Dear colleague,

The overpressure from a delayed ignition in your isolated exhaust duct section follows from an energy balance with two zones of gas. The model below is solved in closed form, and it shows why the position and extent of the accumulated fuel drop out of the final pressure.

\paragraph{Premises.}
The section is a rigid volume $V$, filled at first with air at pressure $p_0$ and temperature $T_0$. Fuel of molecular mass $M$ leaks in at the constant mass rate $\dot m$ for a delay $t$. Heat exchange with the walls keeps the gas at $T_0$ during the leak. At ignition the leak stops, and from then on no heat passes the walls. The fuel burns completely and releases the energy $q$ per unit mass, where $q$ is the decrease in internal energy for reaction at $T_0$ with water as vapour. All gases are ideal and have the same constant heat capacity $k_{\mathrm B}/(\gamma-1)$ per molecule at constant volume.

The leak brings in $N_{\mathrm f}=\dot m t/M$ molecules, so the pressure just before ignition is
\begin{equation}
p_1=p_0+\frac{N_{\mathrm f}k_{\mathrm B}T_0}{V}.
\label{eq:fill}
\end{equation}

\paragraph{The two-zone model.}
At ignition all the fuel sits, mixed with air, in a pocket of volume $xV$ with $0<x<1$. The remaining volume $(1-x)V$ holds air alone. A massless, frictionless and insulating partition separates the two, and the burning is slow enough for the pressure $p$ to be equal on both sides. In this first version the reaction leaves the number of gas molecules unchanged.

Let $V_{\mathrm b}$ be the volume of the burning pocket and $V_{\mathrm a}=V-V_{\mathrm b}$ that of the air. The air is compressed reversibly and without heat exchange:
\begin{equation}
V_{\mathrm a}=(1-x)V\left(\frac{p_1}{p}\right)^{1/\gamma},
\qquad
dV_{\mathrm a}=-\frac{V_{\mathrm a}}{\gamma p}\,dp .
\label{eq:air}
\end{equation}
The thermal energy of the pocket is $pV_{\mathrm b}/(\gamma-1)$. The released energy $\delta Q$ raises it and does work on the partition:
\begin{equation}
\delta Q=d\!\left(\frac{pV_{\mathrm b}}{\gamma-1}\right)+p\,dV_{\mathrm b}
=\frac{V_{\mathrm b}\,dp+\gamma p\,dV_{\mathrm b}}{\gamma-1}.
\label{eq:pocket}
\end{equation}
Since $dV_{\mathrm b}=-dV_{\mathrm a}$, equation (\ref{eq:air}) gives $\gamma p\,dV_{\mathrm b}=V_{\mathrm a}\,dp$. The two volumes then add up to $V$:
\begin{equation}
\delta Q=\frac{V_{\mathrm b}+V_{\mathrm a}}{\gamma-1}\,dp=\frac{V\,dp}{\gamma-1}.
\label{eq:sum}
\end{equation}
Integration up to the total release $Q=\dot m t q$ yields the final pressure $p_{\mathrm f}$:
\begin{equation}
p_{\mathrm f}-p_1=(\gamma-1)\,\frac{\dot m\,t\,q}{V}.
\label{eq:main}
\end{equation}
The pocket fraction $x$ has cancelled. It survives in the temperatures. With $r=p_{\mathrm f}/p_1$, the ideal-gas law gives for the burnt pocket and for the compressed air
\begin{equation}
T_{\mathrm b}=T_0\,\frac{r-(1-x)\,r^{(\gamma-1)/\gamma}}{x},
\qquad
T_{\mathrm a}=T_0\,r^{(\gamma-1)/\gamma}.
\label{eq:temps}
\end{equation}
The average weighted by molecule number is $xT_{\mathrm b}+(1-x)T_{\mathrm a}=rT_0$, which again contains no $x$ once $r$ is given.

\paragraph{Numbers.}
Take a section of 1 m$^3$ at 100 kPa and 300 K, a leak of 50 mg/s and a delay of 60 s. The fuel has the molecular mass of silane, 32.12 amu. The assumed model parameters are $\gamma=$ 1.4 and $q=$ 44 MJ/kg, so the pressures and temperatures below belong to the model.

The accumulated mass is 3 g and the released energy is 132 kJ. Equation (\ref{eq:main}) gives a pressure rise of 52.8 kPa.

As a check on the cancellation, the final pressure can be found without equation (\ref{eq:sum}), from the energy balance between the initial and final states,
\begin{equation}
\frac{p_{\mathrm f}V_{\mathrm b}-p_1xV}{\gamma-1}
+\frac{(1-x)p_1V}{\gamma-1}\left[r^{(\gamma-1)/\gamma}-1\right]=Q ,
\label{eq:balance}
\end{equation}
where the second term is the work done on the air. Solving this numerically for two assumed pocket fractions gives the last column of the table.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & final $V_{\mathrm b}/V$ & $T_{\mathrm b}$ (K) & $T_{\mathrm a}$ (K) & $p_{\mathrm f}-p_1$ (kPa)\\
\hline
0.1 & 0.335 & 1530 & 339 & 52.8\\
0.5 & 0.630 & 578 & 339 & 52.8\\
\hline
\end{tabular}
\end{center}

The smaller pocket ends hotter, yet the pressure rise is the same.

The pocket fraction $x$ is varied in the plot of the final temperatures from equation (\ref{eq:temps}) and their average weighted by molecule number, with the volume at 1 m$^3$, the initial state at 100 kPa and 300 K, the leak at 50 mg/s, the delay at 60 s, $\gamma=$ 1.4 and $q=$ 44 MJ/kg held fixed. The burnt pocket is hotter the smaller it is, and its temperature falls to the average as $x$ approaches 1. The average itself stays at 458 K and the compressed air at 339 K for every $x$.

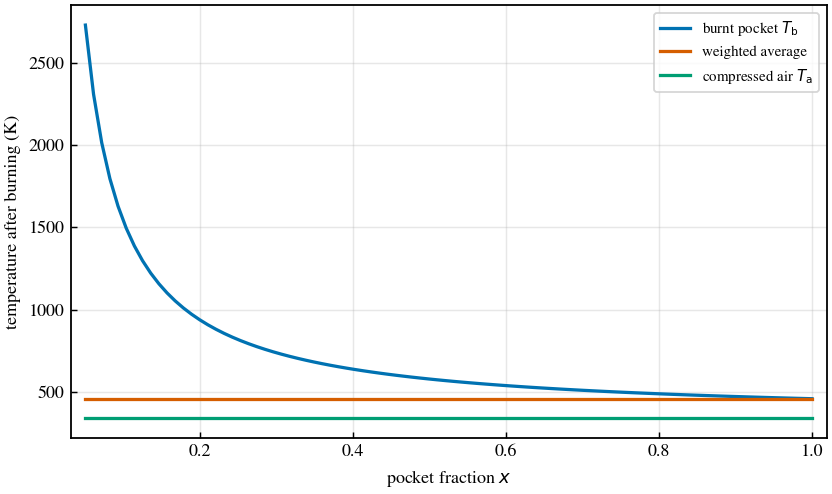

\paragraph{Comparison with the general statement.}
The partition and the number of zones can now be dropped. Let the fuel be distributed in any way that permits complete burning, and let the gas come to rest at a uniform pressure $p_{\mathrm f}$. Divide it into parts $j$ with $N_j$ molecules at temperature $T_j$. Let each burnt fuel molecule change the number of gas molecules by $\nu$, and give any solid product zero volume and zero heat capacity. The rigid, insulated walls pass neither work nor heat, so the energy released at $T_0$ heats the products:
\begin{equation}
\sum_j\frac{N_jk_{\mathrm B}(T_j-T_0)}{\gamma-1}=\dot m\,t\,q .
\label{eq:general}
\end{equation}
The ideal-gas law gives $\sum_jN_jk_{\mathrm B}T_j=p_{\mathrm f}V$. The final number of molecules is $\sum_jN_j=p_1V/(k_{\mathrm B}T_0)+\nu N_{\mathrm f}$. Hence
\begin{equation}
p_{\mathrm f}-p_1=(\gamma-1)\frac{\dot m\,t\,q}{V}
+\nu\,\frac{N_{\mathrm f}k_{\mathrm B}T_0}{V}.
\label{eq:nu}
\end{equation}
For $\nu=0$ this is equation (\ref{eq:main}), so the two-zone model reproduces the general statement for every $x$.

Silane burning to solid silica follows
\begin{equation}
\mathrm{SiH_4+2\,O_2\longrightarrow SiO_2(s)+2\,H_2O(g)} .
\label{eq:reaction}
\end{equation}
Three gas molecules become two, so $\nu=-1$. The correction in equation (\ref{eq:nu}) is then a decrease of 0.233 kPa, less than one hundredth of the combustion term in this example.

The net pressure on the duct wall is the difference between the pressures inside and outside. If the outside pressure is $p_0$, this overpressure is $p_{\mathrm f}-p_0$, and equations (\ref{eq:fill}) and (\ref{eq:nu}) combine to
\begin{equation}
p_{\mathrm f}-p_0=(\gamma-1)\frac{\dot m\,t\,q}{V}
+(1+\nu)\frac{N_{\mathrm f}k_{\mathrm B}T_0}{V}.
\label{eq:wall}
\end{equation}
For $\nu=-1$ the last term vanishes. The leak adds one gas molecule per fuel molecule, and the reaction removes one. Under the stated premises, the simple formula therefore gives the overpressure above the original pressure $p_0$ with the change in gas molecules included.

\paragraph{Oxygen and the permitted delay.}
Complete burning inside the pocket needs two oxygen molecules per silane molecule. If $y$ is the oxygen fraction of the air and $N_1=p_1V/(k_{\mathrm B}T_0)$, the pocket holds $y(xN_1-N_{\mathrm f})$ oxygen molecules, and the condition reads
\begin{equation}
x\ge\frac{N_{\mathrm f}}{N_1}\left(1+\frac{2}{y}\right).
\label{eq:oxygen}
\end{equation}
With an assumed $y=$ 0.21 the bound is 0.0245, and both pockets in the table satisfy it.

For a permitted overpressure $\Delta p_{\mathrm{max}}$ above $p_0$, equation (\ref{eq:wall}) with $\nu=-1$ limits the time between the start of the leak and ignition:
\begin{equation}
t_{\mathrm{max}}=\frac{\Delta p_{\mathrm{max}}\,V}{(\gamma-1)\,\dot m\,q}.
\label{eq:delay}
\end{equation}
If your section may see 20 kPa, the model allows 22.7 s at the leak rate above, which is shorter than the delay in the example. Halving the leak rate doubles this time; halving the isolated volume halves it.

With best regards,

Your colleague in theory